# Mass polarisation and the cusps of a two-electron atom

A cusp condition fixes the slope of a wavefunction at a point where two charged particles meet. We derive these slopes for a two-electron atom with a nucleus of finite mass, keeping track of what the reduced mass contributes and what mass polarisation contributes. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr and energies in hartree, both defined with the electron mass $m_e$ and not with a reduced mass. The derivation rests on four premises.

1. A point nucleus of charge $Z>0$ and mass $M>0$ and two electrons obey the non-relativistic Schrödinger equation, with Coulomb forces and no external field.
2. The spatial wavefunction $\psi$ is an eigenfunction of the internal Hamiltonian with energy $E$. It is symmetric under exchange of the electrons for a spin singlet and antisymmetric for a triplet.
3. One pair of particles meets at a time. At such a *coalescence* the third particle stays at a non-zero distance.
4. Let $\mathbf x$ be the separation vector of the pair, $s=|\mathbf x|$ its length, and $\mathbf y$ a second vector that completes the internal coordinates. Near the coalescence, $\psi$ has the following form, with $u$ and $v$ smooth (infinitely differentiable):

$$\psi(\mathbf x,\mathbf y)=u(\mathbf x,\mathbf y)+s\,v(\mathbf x,\mathbf y).\tag{1}$$

The factor $s$ allows a kink at $\mathbf x=0$ but leaves its size open. To measure the kink, let $\bar\psi(s,\mathbf y)$ be the average of $\psi$ over the directions of $\mathbf x$ at fixed $s$ and $\mathbf y$. The **cusp coefficient** $\Gamma$ is defined by writing Kato's condition as

$$\left.\frac{\partial\bar\psi}{\partial s}\right|_{s=0}=\Gamma\,\psi(0,\mathbf y).\tag{2}$$

Where $\psi(0,\mathbf y)\ne0$, $\Gamma$ is the logarithmic slope of the spherical average, in inverse bohr. A negative $\Gamma$ means that $|\bar\psi|$ falls as the particles separate. We seek $\Gamma_{en}$ for an electron meeting the nucleus and $\Gamma_{ee}$ for the two electrons meeting each other.

## 2. Removing the centre of mass

Put the nucleus at $\mathbf X_n$ and the electrons at $\mathbf X_1$ and $\mathbf X_2$. By premise 1 the laboratory Hamiltonian is

$$H_{\rm lab}=-\frac1{2M}\nabla_{X_n}^2-\frac12\nabla_{X_1}^2-\frac12\nabla_{X_2}^2+V,\qquad V=-\frac Z{r_1}-\frac Z{r_2}+\frac1{r_{12}}.$$

Here $\mathbf r_i=\mathbf X_i-\mathbf X_n$, $r_i=|\mathbf r_i|$ and $r_{12}=|\mathbf r_1-\mathbf r_2|$. As new coordinates take $\mathbf r_1$, $\mathbf r_2$ and the centre of mass $\mathbf C=(M\mathbf X_n+\mathbf X_1+\mathbf X_2)/M_t$, where $M_t=M+2$.

> **Predict.** Moving the nucleus with both electrons held still changes $\mathbf r_1$ and $\mathbf r_2$ together. What kind of term will this produce in the kinetic energy?

Write $\nabla_i$ for the gradient with respect to $\mathbf r_i$. The chain rule gives

$$\nabla_{X_i}=\frac1{M_t}\nabla_C+\nabla_i,\qquad\nabla_{X_n}=\frac M{M_t}\nabla_C-\nabla_1-\nabla_2.$$

Square these operators and collect terms. The coefficient of $\nabla_C^2$ is $-(M+2)/(2M_t^2)=-1/(2M_t)$. The product $\nabla_C\cdot(\nabla_1+\nabla_2)$ has coefficient $+1/M_t$ from the nucleus and $-1/M_t$ from the electrons, so it cancels. Since $V$ does not depend on $\mathbf C$, the centre of mass moves freely and separates off. The internal Hamiltonian that remains is

$$H=-\frac12\left(\nabla_1^2+\nabla_2^2\right)-\frac1{2M}\left(\nabla_1+\nabla_2\right)^2+V.\tag{3}$$

The middle term is the recoil energy of the nucleus, whose momentum in the centre-of-mass frame is minus the sum of the electron momenta. Expanding the square gives two Laplacians and a cross term. We absorb the Laplacians into the reduced mass

$$\mu=\frac M{M+1},\qquad\frac1\mu=1+\frac1M,$$

and label the cross term with a switch $\eta$, where $0\le\eta\le1$:

$$H_\eta=-\frac1{2\mu}\left(\nabla_1^2+\nabla_2^2\right)-\frac\eta M\,\nabla_1\cdot\nabla_2+V.\tag{4}$$

The cross term is called **mass polarisation**. The value $\eta=1$ gives the atom of equation (3). The value $\eta=0$ gives a comparison model that keeps the reduced mass and drops mass polarisation. In the limit $M\to\infty$, both become the fixed-nucleus Hamiltonian $H_\infty$. Premises 2 to 4 are taken to hold for the eigenfunctions of each of these operators.

## 3. One local argument for every pair

Near a coalescence we shall bring equation (4) to the form

$$H_\eta=-\kappa\nabla_x^2-\beta\,\nabla_x\cdot\nabla_y-\gamma\nabla_y^2+\frac qs+U(\mathbf x,\mathbf y).\tag{5}$$

The numbers $\kappa>0$, $\beta$ and $\gamma$ are constants, and $q$ is the product of the two charges. The function $U$ collects the interactions with the third particle, and by premise 3 it is smooth near $\mathbf x=0$.

> **Predict.** The term $q\psi/s$ diverges wherever $\psi(0,\mathbf y)\ne0$, while $E\psi$ stays finite. Which of the three kinetic terms in equation (5) can cancel the divergence?

Let $\mathbf n=\mathbf x/s$. Differentiating $s$ once gives the unit vector $\nabla_xs=\mathbf n$, which is bounded. Differentiating again gives $\nabla_x\cdot\mathbf n=3/s-s^2/s^3=2/s$, which is not. Because $s$ does not depend on $\mathbf y$, the product rule yields

$$\begin{aligned}\nabla_x^2(sv)&=\frac{2v}s+2\,\mathbf n\cdot\nabla_xv+s\nabla_x^2v,\\ \nabla_x\cdot\nabla_y(sv)&=\mathbf n\cdot\nabla_yv+s\,\nabla_x\cdot\nabla_yv,\\ \nabla_y^2(sv)&=s\nabla_y^2v.\end{aligned}\tag{6}$$

All derivatives of $u$ and $v$ are locally bounded by premise 4. A pole therefore requires two derivatives to fall on $s$, and this happens in the first line alone. The Coulomb term contributes $q\psi/s=qu/s+qv$. For $s>0$ the Schrödinger equation now reads

$$0=(H_\eta-E)\psi=\frac{qu-2\kappa v}s+B,$$

where $B$ stays bounded as $s\to0$. Multiply by $s$ and take this limit. With a subscript $0$ for values at $\mathbf x=0$, the result is

$$v_0=\frac q{2\kappa}\,u_0.$$

> **Predict.** Both $u$ and $sv$ contain terms of first order in $s$. Which of them survives the spherical average?

Taylor's theorem applied to equation (1) gives

$$\psi=u_0+s\,\mathbf n\cdot(\nabla_xu)_0+s\,v_0+O(s^2).$$

The average of $\mathbf n$ vanishes because opposite directions cancel, so $\bar\psi=u_0+sv_0+O(s^2)$. The slope of the average is thus $v_0$, and the value at coalescence is $u_0$. Comparison with equation (2) gives

$$\boxed{\Gamma=\frac q{2\kappa}}\tag{7}$$

The coefficients $\beta$ and $\gamma$, the potential $U$ and the energy $E$ have all dropped out. Finding a cusp is reduced to finding the coefficient of the Laplacian in the pair separation.

## 4. An electron meets the nucleus

Take $\mathbf x=\mathbf r_1$ and $\mathbf y=\mathbf r_2$, with $r_2>0$.

> **Predict.** Mass polarisation is of order $1/M$, and so is $1-\mu$. Do both of them shift the nuclear cusp away from $-Z$?

Equation (4) already has the form (5), with

$$\kappa=\gamma=\frac1{2\mu},\qquad\beta=\frac\eta M,\qquad q=-Z,\qquad U=-\frac Z{r_2}+\frac1{r_{12}}.$$

Mass polarisation enters through $\beta$ and leaves $\kappa$ alone. It has one derivative with respect to $\mathbf r_1$, so by the second line of equation (6) it turns the kink into a bounded term. Equation (7) gives

$$\boxed{\Gamma_{en}=-Z\mu=-\frac{ZM}{M+1}}\tag{8}$$

for every $\eta$. The same value holds for electron 2, because the Hamiltonian is symmetric under exchange. The finite mass makes the nuclear cusp shallower by the fraction $1-\mu=1/(M+1)$, and the whole change comes from the reduced mass.

> **Predict.** We averaged while holding electron 2 fixed relative to the nucleus. Would holding it fixed relative to the centre of mass of the colliding pair change the answer?

Replace $\mathbf y$ by $\mathbf y'=\mathbf y+t\mathbf x$, with $t$ a constant. This linear change preserves the form (1), and $\mathbf y'=\mathbf y$ at coalescence. The chain rule replaces $\nabla_x$ by $\nabla_x+t\nabla_{y'}$ and $\nabla_y$ by $\nabla_{y'}$, so the coefficients in equation (5) become

$$\kappa'=\kappa,\qquad\beta'=\beta+2\kappa t,\qquad\gamma'=\gamma+\beta t+\kappa t^2.$$

Since $\kappa$ is unchanged, so is the cusp. For $\eta=1$, the choice $t=-\beta/(2\kappa)=-1/(M+1)$ removes the cross term. The vector $\mathbf y'=\mathbf r_2-\mathbf r_1/(M+1)$ then runs from the centre of mass of the pair to electron 2, and the kinetic operator is

$$-\frac1{2\mu}\nabla_x^2-\frac{M+2}{2(M+1)}\nabla_{y'}^2.$$

In these coordinates equation (8) follows with no cross term present.

## 5. The two electrons meet

The separation of the electrons and their midpoint are

$$\mathbf r=\mathbf r_1-\mathbf r_2,\qquad\mathbf R=\tfrac12(\mathbf r_1+\mathbf r_2).$$

Take $\mathbf x=\mathbf r$ and $\mathbf y=\mathbf R$, so that $s=r=r_{12}$, with $R>0$ by premise 3.

> **Predict.** The Laplacians in equation (4) assign the mass $\mu$ to each electron, and two such particles have the reduced mass $\mu/2$. Is $\Gamma_{ee}=\mu/2$? Count how many derivatives with respect to $\mathbf r$ are contained in $\nabla_1\cdot\nabla_2$.

The chain rule gives $\nabla_1=\nabla_r+\tfrac12\nabla_R$ and $\nabla_2=-\nabla_r+\tfrac12\nabla_R$. In the sum of the squares the mixed terms have opposite signs and cancel. The scalar product is a difference of two squares. Hence

$$\nabla_1^2+\nabla_2^2=2\nabla_r^2+\tfrac12\nabla_R^2,\qquad\nabla_1\cdot\nabla_2=-\nabla_r^2+\tfrac14\nabla_R^2.\tag{9}$$

This time mass polarisation contains the Laplacian of the pair separation, because both of its gradients act on $r_{12}$. Substituting into equation (4) gives

$$H_\eta=\left(-\frac1\mu+\frac\eta M\right)\nabla_r^2-\frac14\left(\frac1\mu+\frac\eta M\right)\nabla_R^2+\frac1r+U,\tag{10}$$

with $U=-Z/|\mathbf R+\mathbf r/2|-Z/|\mathbf R-\mathbf r/2|$. This has the form (5), with $q=1$, $\beta=0$ and $\kappa$ equal to

$$\kappa_{ee}=\frac1\mu-\frac\eta M=1+\frac{1-\eta}M.\tag{11}$$

> **Predict.** Evaluate equation (11) at $\eta=0$ and at $\eta=1$. In which case does the nuclear mass disappear?

For the atom, $\eta=1$, the coefficient of $\nabla_r^2$ is

$$-\frac1\mu+\frac1M=-1-\frac1M+\frac1M=-1.$$

No expansion in $1/M$ was made, so the cancellation holds for every $M>0$. Equation (7) gives $\Gamma_{ee}=M/[2(M+1-\eta)]$, whose two end values are

$$\boxed{\Gamma_{ee}=\frac12\quad(\eta=1)}\qquad\Gamma_{ee}=\frac\mu2\quad(\eta=0).\tag{12}$$

The guess $\mu/2$ belongs to the comparison model. The reduced mass lowers the electron–electron cusp by $1/[2(M+1)]$, and mass polarisation raises it by the same amount.

## 6. Why the nuclear mass cancels

> **Predict.** Return to equation (3), where the recoil energy is still in one piece. What is $\nabla_1+\nabla_2$ in terms of $\mathbf r$ and $\mathbf R$?

The sum is $\nabla_R$, so the recoil term equals $-\nabla_R^2/(2M)$ and has no derivative with respect to $\mathbf r$. Displacing the nucleus changes $\mathbf r_1$ and $\mathbf r_2$ by the same vector and leaves their difference untouched. Splitting the recoil into a reduced-mass part and a cross term creates two contributions, $-\nabla_r^2/M$ and $+\nabla_r^2/M$, whose sum is zero. The comparison model keeps the first and discards the second.

The same reasoning gives both cusps in one formula. Consider particles $a$ and $b$, with masses $m_a,m_b$ and charges $q_a,q_b$, and set $\mathbf x=\mathbf X_a-\mathbf X_b$. By the chain rule, $\nabla_x$ appears with coefficient $+1$ in the laboratory gradient of $a$ and with coefficient $-1$ in that of $b$. It does not appear in the gradient of the third particle. Therefore $\kappa=1/(2m_a)+1/(2m_b)$, and equation (7) becomes

$$\Gamma_{ab}=q_aq_b\,\frac{m_am_b}{m_a+m_b}.\tag{13}$$

An electron and the nucleus give $-ZM/(M+1)$, and two electrons give $1/2$. These agree with equations (8) and (12), and in each case the mass of the third particle is absent.

## 7. Changing the unit of length

> **Predict.** The substitution $\boldsymbol\rho_i=\mu\mathbf r_i$ restores the nuclear cusp to $-Z$. Can it restore both infinite-mass cusps at once?

Under this substitution each gradient gains a factor $\mu$, and so does each inverse distance. Using $\mu/M=1/(M+1)$, equation (4) becomes

$$H_\eta=\mu\left[-\frac12\left(\nabla_{\rho_1}^2+\nabla_{\rho_2}^2\right)-\frac\eta{M+1}\nabla_{\rho_1}\cdot\nabla_{\rho_2}-\frac Z{\rho_1}-\frac Z{\rho_2}+\frac1{\rho_{12}}\right].\tag{14}$$

For $\eta=0$ the bracket is $H_\infty$. The eigenfunctions of the comparison model are then stretched copies $\psi_\infty(\mu\mathbf r_1,\mu\mathbf r_2)$ of the infinite-mass eigenfunctions. Stretching multiplies both slopes by $\mu$, which reproduces $-Z\mu$ and $\mu/2$.

For $\eta=1$, divide the slopes (8) and (12) by $\mu$ to express them per unit of $\rho$. They become $-Z$ and $1/(2\mu)$. The value $1/2$ is thus tied to lengths measured in the bohr of Section 1. The ratio of the two cusps is independent of the unit of length:

$$\frac{\Gamma_{en}}{\Gamma_{ee}}=-2Z\mu\quad(\eta=1),\qquad\frac{\Gamma_{en}}{\Gamma_{ee}}=-2Z\quad(\eta=0\text{ or }M\to\infty).$$

Consequently, an eigenfunction of the finite-mass atom that is non-zero at both kinds of coalescence cannot be a uniformly stretched copy of an infinite-mass eigenfunction with the same $Z$.

## 8. Triplet states

Exchanging the electrons sends $\mathbf r$ to $-\mathbf r$ at fixed $\mathbf R$. A triplet function is odd under this operation, so both its value at $r=0$ and its spherical average vanish. At the electron–electron coalescence equation (2) then reduces to $0=0$.

> **Predict.** The leading term of a triplet function is linear in $\mathbf r$. What factor multiplies this term at the next order, and does it contain $M$?

Since $\psi$ is odd and $r$ is even, we may replace $u$ and $v$ in equation (1) by their odd parts. Their Taylor expansions are

$$u=\mathbf b(\mathbf R)\cdot\mathbf r+O(r^3),\qquad v=\mathbf d(\mathbf R)\cdot\mathbf r+O(r^3).$$

The first line of equation (6) gives $\nabla_r^2(rv)=4\,\mathbf d\cdot\mathbf n+O(r^2)$. The repulsion gives $\psi/r=\mathbf b\cdot\mathbf n+O(r)$. The remaining terms, $\nabla_r^2u$, $\nabla_R^2\psi$ and $(U-E)\psi$, are all $O(r)$. As $r\to0$, the Schrödinger equation with the Hamiltonian (10) therefore requires

$$(\mathbf b-4\kappa_{ee}\mathbf d)\cdot\mathbf n=0$$

for every direction $\mathbf n$. Hence $\mathbf d=\mathbf b/(4\kappa_{ee})$, and

$$\psi=(\mathbf b\cdot\mathbf r)\left(1+\Gamma_t\,r\right)+O(r^3),\qquad\Gamma_t=\frac1{4\kappa_{ee}}.\tag{15}$$

Where $\mathbf b\ne0$, the triplet coefficient is $\Gamma_t=1/4$ for the atom at every nuclear mass, and $\mu/4$ for the comparison model. The derivation of the nuclear cusp made no use of exchange symmetry, so equation (8) applies to singlets and triplets alike.

## 9. A check by direct differentiation

Take the symmetric trial function

$$\phi=e^f,\qquad f=-\zeta(r_1+r_2)+c\,r_{12},$$

with constants $\zeta$ and $c$. Its cusp coefficients are $-\zeta$ and $c$, because the other distances have no first-order change after the spherical average. Define its **local energy** as $E_L=(H_\eta\phi)/\phi$.

> **Predict.** For which $\zeta$ and $c$ is $E_L$ bounded? Which of its poles will contain $\eta$?

Let $\mathbf n_i=\mathbf r_i/r_i$ and $\mathbf n_{12}=\mathbf r/r_{12}$. The required derivatives are

$$\nabla_1f=-\zeta\mathbf n_1+c\,\mathbf n_{12},\qquad\nabla_2f=-\zeta\mathbf n_2-c\,\mathbf n_{12},$$

$$\nabla_i^2f=-\frac{2\zeta}{r_i}+\frac{2c}{r_{12}},\qquad\nabla_1\cdot\nabla_2f=-\frac{2c}{r_{12}}.$$

For an exponential, $(\nabla_i\cdot\nabla_j\phi)/\phi=\nabla_i\cdot\nabla_jf+\nabla_if\cdot\nabla_jf$. With the abbreviations $g=\mathbf n_{12}\cdot(\mathbf n_1-\mathbf n_2)$ and $\cos\theta=\mathbf n_1\cdot\mathbf n_2$, this gives

$$\frac{(\nabla_1^2+\nabla_2^2)\phi}\phi=-\frac{2\zeta}{r_1}-\frac{2\zeta}{r_2}+\frac{4c}{r_{12}}+2\zeta^2+2c^2-2\zeta cg,$$

$$\frac{\nabla_1\cdot\nabla_2\phi}\phi=-\frac{2c}{r_{12}}+\zeta^2\cos\theta+\zeta cg-c^2.$$

The second expression has a pole in $r_{12}$ and none in $r_1$ or $r_2$. Multiply the first by $-1/(2\mu)$ and the second by $-\eta/M$, add $V$, and use equation (11):

$$\begin{aligned}E_L={}&\left(\frac\zeta\mu-Z\right)\left(\frac1{r_1}+\frac1{r_2}\right)+\frac{1-2\kappa_{ee}c}{r_{12}}\\&-\frac{\zeta^2}\mu-\kappa_{ee}c^2+\kappa_{ee}\zeta cg-\frac{\eta\zeta^2}M\cos\theta.\end{aligned}\tag{16}$$

The second line is bounded, since $|g|\le2$ and $|\cos\theta|\le1$. Each distance in the first line can go to zero while the other two stay non-zero, so each pole must vanish separately. A bounded local energy is therefore equivalent to $\zeta=Z\mu$ and $c=1/(2\kappa_{ee})$, in agreement with equations (8) and (12).

Under premises 1 to 4, the atom of equation (3) thus has the nuclear cusp $-Z\mu$, the singlet electron–electron cusp $1/2$ and the triplet coefficient $1/4$, for every $M>0$.

## 10. Numerical illustration: $^9\mathrm{Be}^{2+}$

Here $Z=4$. We take the mass of the neutral $^9\mathrm{Be}$ atom, 9.012183 amu, as a given input. The nuclear mass is set equal to this mass minus four electron masses, with the mass equivalent of the electronic binding energy left out. This gives $M$ = 16424.2 and $\mu$ = 0.99993912, so that $1-\mu$ = 6.09 × 10⁻⁵.

> **Predict.** Starting from the infinite-mass limit, switch on first the reduced mass and then mass polarisation. Which coefficients move at each step?

Equations (8), (12) and (15) give the following values, with the three coefficients in inverse bohr.

| Hamiltonian | $\Gamma_{en}$ | $\Gamma_{ee}$ | $\Gamma_t$ | $\Gamma_{en}/\Gamma_{ee}$ |
|---|---|---|---|---|
| Infinite mass | -4.0000000 | 0.5000000 | 0.2500000 | -8.000000 |
| Reduced mass, $\eta=0$ | -3.9997565 | 0.4999696 | 0.2499848 | -8.000000 |
| $^9\mathrm{Be}^{2+}$, $\eta=1$ | -3.9997565 | 0.5000000 | 0.2500000 | -7.999513 |

The first step multiplies all three coefficients by $\mu$. It reduces the magnitude of the nuclear cusp by 2.44 × 10⁻⁴ and that of the singlet cusp by 3.04 × 10⁻⁵ inverse bohr. The second step leaves the nuclear cusp where it is and returns both electron–electron coefficients to their infinite-mass values.

To follow the effect of this difference on the local energy, set $\eta=1$ and $\zeta=Z\mu$. Place the electrons at the Cartesian positions $(\pm r/2,\,0,\,R)$, with $R$ = 0.25 bohr. Both are then at the distance $D=\sqrt{R^2+r^2/4}$ from the nucleus, with $g=r/D$ and $\cos\theta=(R^2-r^2/4)/D^2$. Equation (16) becomes

$$E_L=\frac{1-2c}r-Z^2\mu-c^2+\frac{Z\mu cr}D-\frac{Z^2\mu^2}M\,\frac{R^2-r^2/4}{D^2}.$$

> **Predict.** How does $E_L$ behave as $r\to0$ for $c=1/2$, and how for $c=\mu/2$?

| $r$ (bohr) | $E_L$ for $c=1/2$ (hartree) | $E_L$ for $c=\mu/2$ (hartree) |
|---|---|---|
| 10⁻² | -16.1700 | -16.1639 |
| 10⁻⁴ | -16.2492 | -15.6403 |
| 10⁻⁶ | -16.2500 | 44.6321 |

With $c=\mu/2$, the local energy keeps the pole $(1-\mu)/r$ and grows without bound as the electrons meet. With $c=1/2$, the same value as for an infinitely heavy nucleus, the pole is absent and the local energy of the $^9\mathrm{Be}^{2+}$ trial function tends to $-Z^2\mu-\tfrac14-Z^2\mu^2/M$, which is -16.2500 hartree.

How close must the electrons come before the wrong cusp matters? The plot shows $E_L$ for both values of $c$, measured from this limit, which we call $E_0$, with $\eta=1$, $\zeta=Z\mu$ and $R$ = 0.25 bohr held fixed. The curves nearly coincide at the larger separations and part around $r$ = 0.0028 bohr, where the pole $(1-\mu)/r$ equals the linear term $Z\mu r/(2R)$: further in, $E_L-E_0$ keeps falling in proportion to $r$ for $c=1/2$ but rises as $1/r$ for $c=\mu/2$.

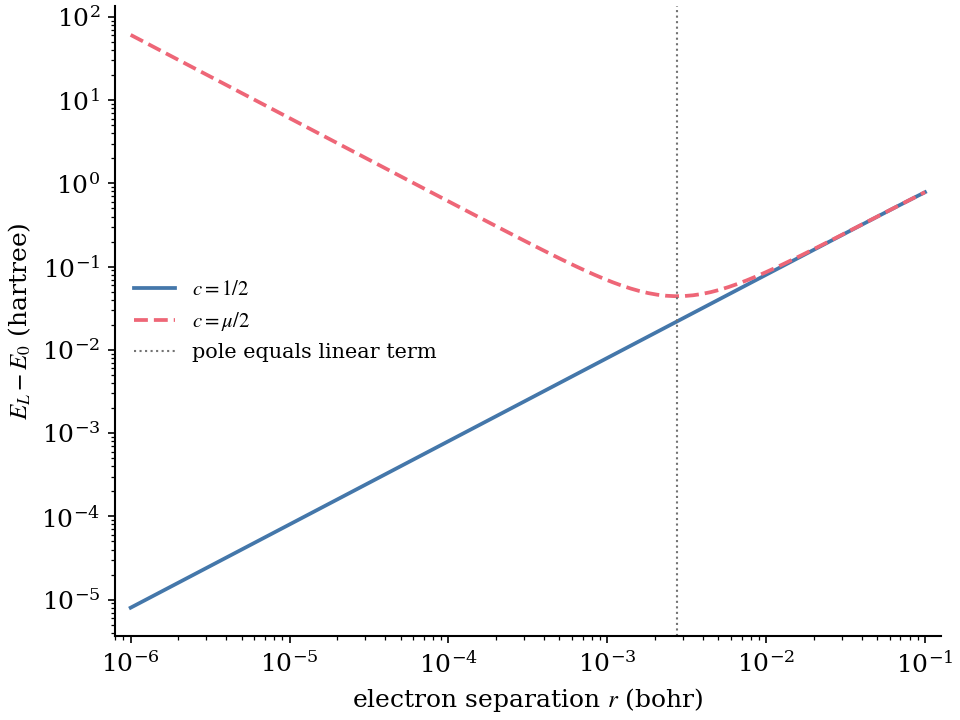

